# Critical area of an isolated via: the cut-off enters as a logarithm

**Premises**

- Square Ru via opening of side $a$; square defects of side $x$, edges parallel to the via, centres uniformly distributed.
- The via fails if and only if one defect covers the whole opening.
- Size density before filtration: $f(x)=x/x_0^2$ for $x<x_0$ and $f(x)=x_0^2/x^3$ for $x\ge x_0$. Its integral over all sizes is 1.
- The filter removes every defect with $x>X$ and passes the rest. Here $X\ge a\ge x_0$.
- Convention: $\bar A$ is the average per defect *before* filtration, so $f$ is not renormalised and removed defects count as zero.

**Setting:** $a=$ 30 nm, $X=$ 1 µm, assumed $x_0=$ 20 nm.

## Attempt (wrong)

A long wire of width $w$ and length $L\gg x$ is severed by a defect that spans its width. With end effects dropped, the critical area is $L(x-w)$ for $x\ge w$. Put $L=w=a$:

$$A_{\rm lin}(x)=a(x-a),\qquad x\ge a. \tag{1}$$

Average over the tail:

$$\bar A_{\rm lin}=\int_a^X a(x-a)\,\frac{x_0^2}{x^3}\,dx=\frac{x_0^2}{2}\left(1-\frac aX\right)^2 .$$

Wrong answer: $\bar A_{\rm lin}=$ 188 nm², with the finite limit $x_0^2/2$ for $X\to\infty$.

## Symptom

Hold $x$ fixed and let $a\to0$. Line (1) gives zero critical area. But a defect of side $x$ covers a point whenever its centre lies in a square of side $x$ around that point, so the area must tend to $x^2$.

## Faulty line

Line (1). Severing a wire requires coverage across its width; the position along the length is free, which gives the factor $L$. Blocking a via requires coverage in both directions. The premise $L\gg x$ also fails for $L=a\le x$.

## Mended derivation

Put the via centre at the origin and the defect centre at $(u,v)$. Coverage requires

$$|u|\le\frac{x-a}{2},\qquad |v|\le\frac{x-a}{2}.$$

Hence $A(x)=(x-a)^2$ for $x\ge a$, and zero below. This tends to $x^2$ for $a\to0$, as required.

Since $a\ge x_0$, the tail of $f$ suffices:

$$\bar A=x_0^2\int_a^X\left(\frac1x-\frac{2a}{x^2}+\frac{a^2}{x^3}\right)dx .$$

The three terms give $\ln(X/a)$, $\;2a/X-2\;$ and $\;\tfrac12-a^2/(2X^2)$. Therefore

$$\boxed{\bar A=x_0^2\left[\ln\frac Xa-\frac32+\frac{2a}{X}-\frac{a^2}{2X^2}\right]}$$

For $X\to\infty$ the logarithm diverges: without a largest defect size, $\bar A$ has no finite value.

## Size of the error

| | linear (wrong) | mended |
|---|---|---|
| $\bar A$ at $X$ | 188 nm² | 826 nm² |
| rise when $X$ is doubled | 5.87 nm² | 265 nm² |

- The slip gives too small an area by a factor of 4.39, a shortfall of 77.2 %. The factor does not depend on the assumed $x_0$, because $x_0^2$ cancels.
- Origin: $A-A_{\rm lin}=(x-a)(x-2a)$. The linear form is too large for $a<x<2a$ and too small for $x>2a$.
- Cut-off sensitivity: $d\bar A/d\ln X=x_0^2(1-a/X)^2$, which tends to $x_0^2$ for $X\gg a$. Each further doubling of $X$ then adds $x_0^2\ln2$, whereas $\bar A_{\rm lin}$ saturates.

The cut-off sensitivity $d\bar A/d\ln X$ is the slope of the mended curve when both averages are plotted against $X$ on a logarithmic axis, with $a=$ 30 nm and $x_0=$ 20 nm held fixed. For $X\gg a$ the mended average rises along a straight line, while the linear one levels off at $x_0^2/2=$ 200 nm².

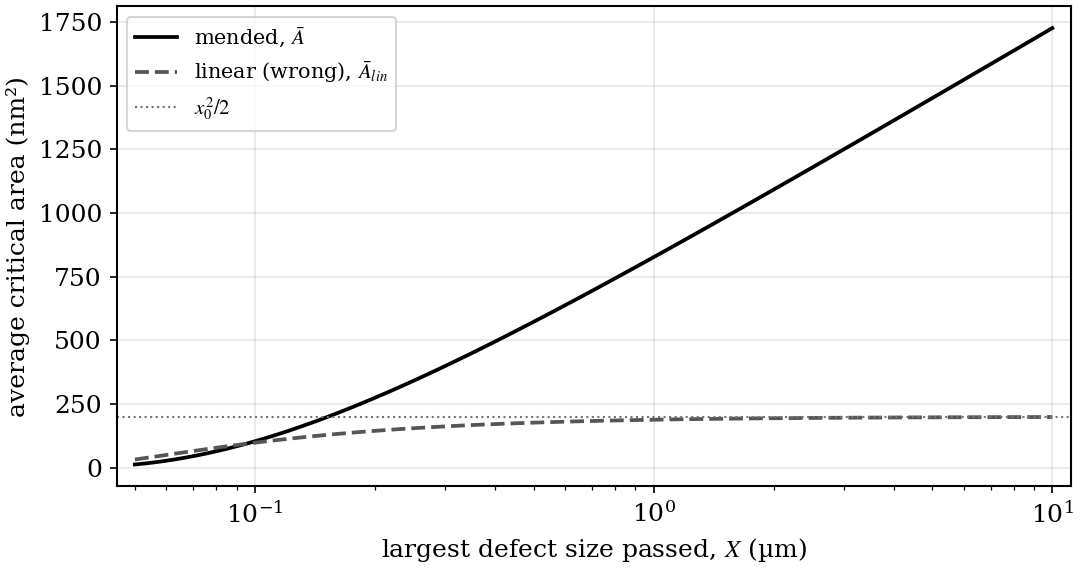

